## p-type rosette on a (001) test die: where do the two stress formulas come from, and what does temperature really do?

I have a (001) silicon test die under underfill. It carries a p-type rosette: four equal resistors in the wafer plane, at 0°, 90°, +45° and −45° from the $[110]$ direction. With axes 1′ and 2′ along the two in-plane $\langle110\rangle$ directions I was given

- 0° minus 90°: $\pi_{44}(s'_{11}-s'_{22})$
- +45° minus −45°: $2(\pi_{11}-\pi_{12})\,s'_{12}$

for the differences of normalized resistance changes, with the remark that equal thermal changes cancel. I can follow the tensor rotation, but I would like to see both formulas come out of a model small enough to solve without linearizing. Does temperature still drop out when the die is warm and stressed at the same time?

---

## Answer

Both formulas are correct to first order in stress and temperature change. A model with four groups of holes gives both differences in closed form. It also shows what cancels: the thermal *offset* vanishes, while the *sensitivity* to stress keeps a temperature dependence.

### Conventions and the general statement

Take $x'_1=[110]$, $x'_2=[\bar110]$ and $x_3=[001]$, and count angles from $x'_1$ towards $x'_2$. Then +45° is $[010]$ and −45° is the line of $[100]$. Stress $s$ is positive in tension. Let $\delta_\varphi$ be the change of the resistance at angle $\varphi$, divided by its stress-free value at the reference temperature $T_0$, and let $\tau=T-T_0$.

Each resistor is long and narrow, so its current runs along its unit vector $n$ and its resistance is proportional to $n^{\mathsf T}\rho\,n$. Changes of its dimensions are left out. All four have the same temperature coefficient $\alpha$.

In the cubic axes the piezoresistive coefficients are defined by

$$\frac{\Delta\rho_{11}}{\rho_0}=\pi_{11}s_{11}+\pi_{12}(s_{22}+s_{33})+\alpha\tau,\qquad \frac{\Delta\rho_{12}}{\rho_0}=\pi_{44}s_{12},$$

and by cyclic exchange of the indexes. Here $s_{12}$ is the tensor component, and $\pi_{44}$ multiplies it without a factor 2. Rotating the stress gives

$$s_{11}=\frac{s'_{11}+s'_{22}}2-s'_{12},\qquad s_{22}=\frac{s'_{11}+s'_{22}}2+s'_{12},\qquad s_{12}=\frac{s'_{11}-s'_{22}}2 .$$

The 0° and 90° resistors read $\tfrac12(\Delta\rho_{11}+\Delta\rho_{22})\pm\Delta\rho_{12}$, and the +45° and −45° resistors read $\Delta\rho_{22}$ and $\Delta\rho_{11}$, all divided by $\rho_0$. Hence

$$\delta_0-\delta_{90}=2\pi_{44}s_{12}=\pi_{44}(s'_{11}-s'_{22}),$$

$$\delta_{+45}-\delta_{-45}=(\pi_{11}-\pi_{12})(s_{22}-s_{11})=2(\pi_{11}-\pi_{12})s'_{12}.$$

The underfill can also load the die surface with a normal stress $s_{33}$ and with shears $s'_{13}$, $s'_{23}$. The normal stress adds $\pi_{12}s_{33}$ to all four readings and cancels. The two shears change $\rho_{13}$ and $\rho_{23}$, which do not occur in $n^{\mathsf T}\rho\,n$ for an in-plane $n$.

### The smallest model

Let the holes sit in pockets, each of which conducts along one in-plane line. This is a model system, with no claim to be silicon's valence band. How many pockets are needed?

The set of lines must map onto itself under the symmetries of the (001) plane: a quarter turn, and reflection in $x'_1$. A line at angle $\theta$ therefore brings along $\theta+90°$ and $-\theta$. This gives a pair for $\theta=0$ or $\theta=45°$, and four lines otherwise.

- The pair at 0° and 90° has a diagonal conductivity in the primed axes, so it gives no difference between +45° and −45°.
- The pair at ±45° has equal diagonal elements, so it gives no difference between 0° and 90°.

Two pockets are too few and three are not allowed. Four is the minimum, and I take the two pairs together.

Stress shifts the energy of a pocket along $n$ by

$$E_n=\Xi\left(n^{\mathsf T}s\,n-\frac{s'_{11}+s'_{22}}2\right),$$

with $\Xi=\Xi_A$ for the pair at 0° and 90°, and $\Xi=\Xi_B$ for the pair at ±45°. The shifts are $\pm\Xi_A(s'_{11}-s'_{22})/2$ and $\pm\Xi_B s'_{12}$. The total number of holes is fixed, the pockets have equal densities of states and equal mobilities, and the occupation follows Boltzmann statistics. With

$$u=\frac{\Xi_A(s'_{11}-s'_{22})}{2k_BT},\qquad v=\frac{\Xi_B\,s'_{12}}{k_BT},$$

the weights of the pockets at 0°, 90°, +45° and −45° are $e^{-u},e^{u},e^{-v},e^{v}$, with the sum $Z=2(\cosh u+\cosh v)$.

Each pocket contributes its share of the holes times $n\,n^{\mathsf T}$. In the primed axes the conductivity is

$$G=\frac KZ\begin{pmatrix}e^{-u}+\cosh v&-\sinh v\\-\sinh v&e^{u}+\cosh v\end{pmatrix},$$

where $K$ is charge times hole density times mobility. Everything that acts equally on all pockets goes into $K$. I write $1/K=(1+\theta_c)/K_0$, where $\theta_c$ contains $\alpha\tau$ and any common response to $s_{33}$ and to $s'_{11}+s'_{22}$.

### Closed-form solution

The determinant of the matrix in $G$ is

$$1+2\cosh u\cosh v+\cosh^2v-\sinh^2v=2(1+\cosh u\cosh v).$$

The stress-free reference has $G=K_0/2$ times the unit matrix, so $\rho_0=2/K_0$. Inverting $G$ and dividing by $\rho_0$ gives the four normalized resistances

$$1+\delta_0=(1+\theta_c)\frac F2\,(e^{u}+\cosh v),\qquad 1+\delta_{90}=(1+\theta_c)\frac F2\,(e^{-u}+\cosh v),$$

$$1+\delta_{\pm45}=(1+\theta_c)\frac F2\,(e^{\pm v}+\cosh u),\qquad F=\frac{\cosh u+\cosh v}{1+\cosh u\cosh v}.$$

The differences follow at once:

$$\boxed{\;\delta_0-\delta_{90}=(1+\theta_c)\,F\sinh u,\qquad \delta_{+45}-\delta_{-45}=(1+\theta_c)\,F\sinh v\;}$$

### Comparison with the general statement

For small $u$, $v$ and $\theta_c$ the differences become $u$ and $v$. Matching them with the general statement at $T_0$ identifies

$$\pi_{44}=\frac{\Xi_A}{2k_BT_0},\qquad \pi_{11}-\pi_{12}=\frac{\Xi_B}{2k_BT_0}.$$

The individual readings match too. To first order the model gives $\delta_0=\theta_c+u/2$ and $\delta_{+45}=\theta_c+v/2$. These are the general readings if

$$\theta_c=\alpha\tau+\tfrac12(\pi_{11}+\pi_{12})(s'_{11}+s'_{22})+\pi_{12}s_{33}.$$

So the four pockets reproduce the full linear law for the rosette.

What does linearizing discard at $T_0$ with $\theta_c=0$? From

$$1-F=\frac{(\cosh u-1)(\cosh v-1)}{1+\cosh u\cosh v}$$

one sees that $F=1$ whenever $u$ or $v$ vanishes. Without shear, the 0°/90° difference is therefore $\sinh u$. In general $1-F$ starts at fourth order, so the first correction to $u$ is $u^3/6$, and the first correction to $v$ is $v^3/6$. There is no quadratic term in the 0°/90° difference, because reversing the sign of $u$ exchanges the two resistors.

### Numbers

Take $T_0=$ 300 K and assumed couplings $\Xi_A=$ 70 meV/GPa and $\Xi_B=$ 10 meV/GPa. They give the model coefficients

- $\pi_{44}=$ 1.35 per GPa
- $\pi_{11}-\pi_{12}=$ 0.193 per GPa

Let the die carry compressive stresses of magnitude 80 MPa along $x'_1$ and 30 MPa along $x'_2$, and a shear $s'_{12}=$ 15 MPa. Then $s'_{11}-s'_{22}=$ -50 MPa. I set $s_{33}=0$ and assume $\pi_{11}+\pi_{12}=0$, so that $\theta_c=\alpha\tau$.

At $T_0$ the linear and closed-form differences, in percent, are as follows. The second row has all stresses multiplied by 10.

| Stress multiple | $\pi_{44}(s'_{11}-s'_{22})$ | $\delta_0-\delta_{90}$ | $2(\pi_{11}-\pi_{12})s'_{12}$ | $\delta_{+45}-\delta_{-45}$ |
|---|---|---|---|---|
| 1 | -6.769 | -6.774 | 0.580 | 0.580 |
| 10 | -67.693 | -72.970 | 5.802 | 5.804 |

In the first row the closed form for the 0°/90° pair exceeds the linear value in magnitude by 0.076 percent of that value. In the second row the excess is 7.8 percent.

### What temperature does

Now warm the stressed die by 40 K, with an assumed $\alpha=$ 0.0015 per kelvin. The four readings in percent are

| Resistor | At 300 K | At 340 K |
|---|---|---|
| 0° | -3.272 | 2.928 |
| 90° | 3.503 | 9.263 |
| +45° | 0.406 | 6.367 |
| −45° | -0.175 | 5.824 |

The mean of the 0° and 90° readings rises by 5.98 percentage points. Their difference moves by 0.44 percentage points. The common shift has gone, but something remains.

**The offset cancels.** Without stress, $u=v=0$ and both differences are zero for every $\theta_c$. This is the precise content of "equal thermal changes cancel".

**The sensitivity does not cancel.** To first order in stress, both differences are multiplied by

$$g(\tau)=(1+\alpha\tau)\,\frac{T_0}{T_0+\tau}.$$

The first factor appears because the readings are normalized to the resistance at $T_0$. The second appears because thermal energy competes with the pocket splitting. The initial slope of $g$ is $\alpha-1/T_0$, here −0.183 percent per kelvin. In the general expansion this effect is a product of $\tau$ and stress, a second-order term that the linear law drops.

All three curves pass through zero, but the warmer the die, the flatter the curve. They show the closed-form difference $\delta_0-\delta_{90}$ against $s'_{11}-s'_{22}$ at $T_0$ and for a die warmer by 40 K and by 100 K. The shear is held at $s'_{12}=$ 15 MPa, with $\theta_c=\alpha\tau$, the couplings assumed above and $\alpha=$ 0.0015 per kelvin.

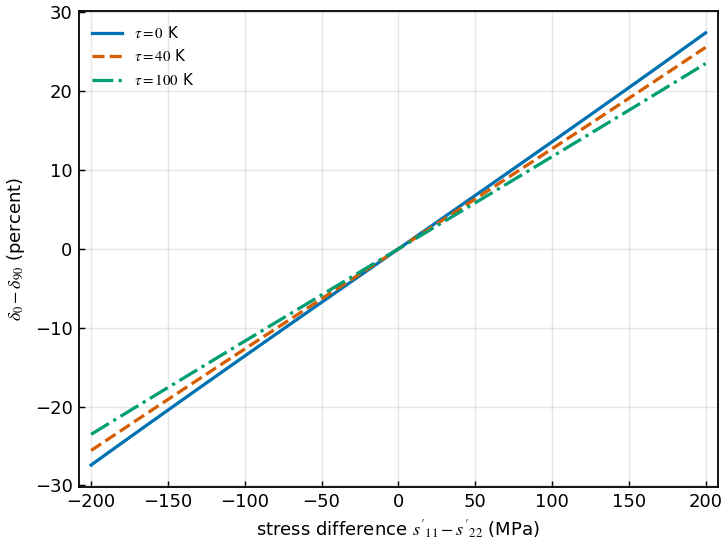

For the warm die $g=$ 0.9353. Dividing the warm 0°/90° difference by $\pi_{44}$ at $T_0$ gives an apparent $s'_{11}-s'_{22}$ of −46.79 MPa. Dividing by $g\,\pi_{44}$ instead gives −50.03 MPa, which agrees with the stress put in up to the cubic correction.

**A ratio removes the common factor at any stress.** From the closed forms,

$$\frac{1+\delta_0}{1+\delta_{90}}=\frac{e^{u}+\cosh v}{e^{-u}+\cosh v},$$

which does not contain $\theta_c$. For $v=0$ it equals $e^{u}$, so its logarithm is linear in stress without any expansion. The factor $1/T$ inside $u$ stays, so the die temperature must still be known. With the warm readings and the warm temperature, $2k_BT/\Xi_A$ times the logarithm of the ratio gives −50.00 MPa.

### Two consequences for your rosette

**Unequal temperatures do not cancel.** Suppose the die is stress-free and one resistor of a pair is warmer than its partner by 0.5 K. The difference then has magnitude $\alpha$ times that temperature gap, which reads as

- 0.554 MPa of false $s'_{11}-s'_{22}$ in the 0°/90° pair
- 1.94 MPa of false $s'_{12}$ in the ±45° pair

The ratio of the second to the first is $\pi_{44}/[2(\pi_{11}-\pi_{12})]$. With the couplings assumed here, the shear channel has the larger false stress.

**There is no third compensated output.** The sum of the readings of two perpendicular resistors is the trace of the in-plane resistivity change, so

$$\delta_0+\delta_{90}=\delta_{+45}+\delta_{-45}.$$

This holds in the linear law and, at any stress, in the four-pocket model. It checks the four readings against each other.

A linear combination of the readings is free of $\alpha\tau$ if its coefficients add up to zero. Such combinations form a three-dimensional space, spanned by your two differences and by the difference of the two sums. The last one vanishes identically. Within the linear law, every temperature-compensated combination is therefore built from your two differences. The sum $s'_{11}+s'_{22}$ enters through

$$\delta_0+\delta_{90}=(\pi_{11}+\pi_{12})(s'_{11}+s'_{22})+2\pi_{12}s_{33}+2\alpha\tau,$$

and to extract it from this reading you need the temperature change and $s_{33}$ from elsewhere.